\section*{Block and conventions}

I size a model FinFET standard-cell block. The fin number of a cell is relaxed from an integer to a continuous width. A gate with $w$ fins has drive resistance $R/w$, input capacitance $C_g w$ and parasitic output capacitance $C_p w$. Its delay is its Elmore time constant, with no factor $\ln 2$. I write $\tau=RC_g$ and $p=C_p/C_g$, with assumed values $\tau=$ 1.5 ps and $p=$ 0.8.

A driver with $n_0=$ 4 fins feeds two branch gates. Both are the same cell, so they share one fin number $x$. Their fixed loads are $h_1C_g$ and $h_2C_g$, with $h_1=$ 32 and $h_2=$ 20. With $r=2/n_0$, path $j$ has the delay
\begin{equation}
T_j(x)=\tau\left(2p+rx+\frac{h_j}{x}\right).
\label{eq:elmore}
\end{equation}
Since $T_1-T_2=\tau(h_1-h_2)/x>0$, the maximum path delay is $T_1$. I count area in fins and allow $N=$ 56 of them:
\begin{equation}
n_0+2x\le N,\qquad x\ge 1.
\label{eq:area}
\end{equation}
The largest allowed width is therefore $X=(N-n_0)/2=$ 26 fins. The task is to minimise $T_1$ under these limits.

\section*{Wrong attempt: a slope credit inside the ``posynomial''}

\textbf{This attempt is wrong, and so is its answer.}

I want to reward the branch gate for starting to switch during its input ramp. The branch gates contribute $rx\tau$ to the driver's time constant, so I take $rx$ as the measure of the ramp. From each path I subtract a credit $\tau\kappa(rx)^2$, with an assumed coefficient $\kappa=$ 0.04. The larger path delay becomes
\begin{equation}
S(x)=\tau\left(2p+rx+\frac{h_1}{x}-\kappa r^2x^2\right).
\label{eq:signed}
\end{equation}

Each term is a coefficient times a power of $x$, so $S$ is a posynomial. With $x=e^u$ it is therefore convex in $u$, and any local minimum is global.

I start from the largest allowed cells. The logarithmic slope is
\begin{equation}
\frac{1}{\tau}\frac{dS}{du}=rx-\frac{h_1}{x}-2\kappa r^2x^2 ,
\label{eq:slope}
\end{equation}
which equals −1.75 at $x=X$. The delay falls towards the area limit, and the limit forbids going further, so $x=X$ is a local minimum. By convexity it is the global one.

\textbf{Wrong answer:} the best branch gates have 26 fins, and the least possible maximum path delay is 13.6 ps.

\section*{The symptom}

I evaluate the same function $S$ at another allowed width, $x=$ 10 fins. It gives 13.2 ps, which is below the supposed global minimum. No change of model is involved: the certificate fails for its own objective.

Setting the slope in (\ref{eq:slope}) to zero near this point gives a second local minimum at $x=$ 10.5 fins, where $S=$ 13.2 ps. A convex function on an interval cannot have two local minima with different values.

Is the local minimum at the area limit also the lowest point of $S$? The figure shows $S(x)$ up to $x=X=$ 26 fins, with $n_0=$ 4, $h_1=$ 32, $\tau=$ 1.5 ps, $p=$ 0.8 and $\kappa=$ 0.04 held fixed, and a horizontal line at the supposed global minimum $S(X)$. It is not the lowest point: the curve dips below the line around $x=$ 10.5 fins, then rises over a hump before it falls back to the line at the area limit.

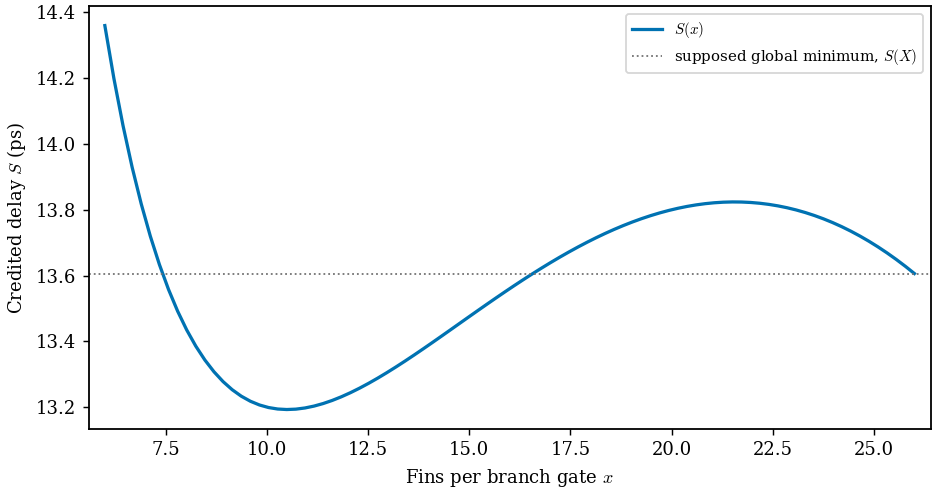

\section*{The faulty line}

The faulty line is: ``Each term is a coefficient times a power of $x$, so $S$ is a posynomial.'' A posynomial also needs every coefficient to be positive. In (\ref{eq:signed}) the coefficient of $x^2$ is $-\kappa r^2$, and no other term in $x^2$ can offset it.

The second derivative shows the damage:
\begin{equation}
\frac{1}{\tau}\frac{d^2S}{du^2}=rx+\frac{h_1}{x}-4\kappa r^2x^2 .
\label{eq:curv}
\end{equation}
At $x=X$ it equals −12.8. The function is concave there, so the step from a local to a global minimum has no support.

\section*{Mended derivation}

I remove the credit and return to the Elmore delay that the task specifies. For a general block, let gate $i$ have width $w_i>0$, drive the gates in the set $F(i)$ and carry a fixed load $C_i\ge0$. Then
\begin{equation}
d_i=\frac{R}{w_i}\left(C_pw_i+C_g\sum_{j\in F(i)}w_j+C_i\right)
=RC_p+RC_g\sum_{j\in F(i)}\frac{w_j}{w_i}+\frac{RC_i}{w_i}.
\label{eq:gate}
\end{equation}
After any zero term is dropped, all coefficients are positive. A path delay is a sum of such gate delays, so it is again a posynomial:
\begin{equation}
f(w)=\sum_k c_k\prod_i w_i^{a_{ki}},\qquad c_k>0,
\label{eq:posy}
\end{equation}
with real exponents $a_{ki}$.

Now I set $w_i=e^{u_i}$ and follow $f$ along a line $u+tv$ in the logarithms:
\begin{equation}
\frac{d^2}{dt^2}f(u+tv)=\sum_k c_k\,(a_k\cdot v)^2\,e^{a_k\cdot(u+tv)}\ge 0 .
\label{eq:convex}
\end{equation}
Every path delay is therefore convex in $u$. The positive sign of $c_k$ is what fixes the sign of each term.

Let $M(u)$ be the maximum of the path delays $f_P(u)$. For $0\le t\le1$ and each path $P$,
\begin{equation}
f_P\big((1-t)u+tv\big)\le(1-t)f_P(u)+tf_P(v)\le(1-t)M(u)+tM(v).
\label{eq:max}
\end{equation}
Taking the largest left-hand side shows that $M$ is convex. An area limit $g(w)\le A$ with posynomial $g$ defines a convex set in $u$, because $g$ is convex in $u$ by (\ref{eq:convex}). Intersections of such sets are convex too. The limits (\ref{eq:area}) are of this kind, the second one written as $1/x\le1$.

Suppose $u^*$ is a local minimum and some allowed $v$ has $M(v)<M(u^*)$. The whole segment from $u^*$ to $v$ is allowed, and for $0<t\le1$
\begin{equation}
M\big((1-t)u^*+tv\big)\le(1-t)M(u^*)+tM(v)<M(u^*).
\label{eq:global}
\end{equation}
Small $t$ gives lower points arbitrarily close to $u^*$, which contradicts local minimality. Hence every local minimum is global. The logarithm and its inverse are continuous, so the same holds for local minima in the widths themselves.

For my block, $T_1/\tau=2p+re^u+h_1e^{-u}$ has the second derivative $re^u+h_1e^{-u}>0$. Its single stationary point satisfies $rx=h_1/x$, so
\begin{equation}
x_E=\sqrt{\frac{h_1}{r}},\qquad T_1(x_E)=\tau\left(2p+2\sqrt{rh_1}\right).
\label{eq:opt}
\end{equation}
This gives $x_E=$ 8 fins, inside the limits, and a delay of 14.4 ps. It is the global minimum.

A slope penalty $+\tau\kappa r^2x^2$ would have kept the problem convex, since it adds $4\tau\kappa r^2e^{2u}>0$ to the second derivative. It would define a different objective, but a posynomial one.

\section*{Size of the error}

I judge both sizings by the specified delay $T_1$. Using $h_1=rx_E^2$, I find the excess at the wrong width:
\begin{equation}
T_1(X)-T_1(x_E)=\tau r\,\frac{(X-x_E)^2}{X}.
\label{eq:excess}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
 & Wrong sizing & Mended sizing\\
\hline
Fins per branch gate & 26 & 8\\
Fins counted in the area & 56 & 20\\
Maximum Elmore path delay (ps) & 23.7 & 14.4
\end{tabular}
\end{center}

The wrong sizing is slower by 9.35 ps, or 64.9 \% of the true minimum, and it uses more fins. The credit also hid this loss: the reported 13.6 ps lies below the least Elmore delay that any allowed width can reach. These figures belong to the model block with its assumed $\tau$, $p$ and $\kappa$.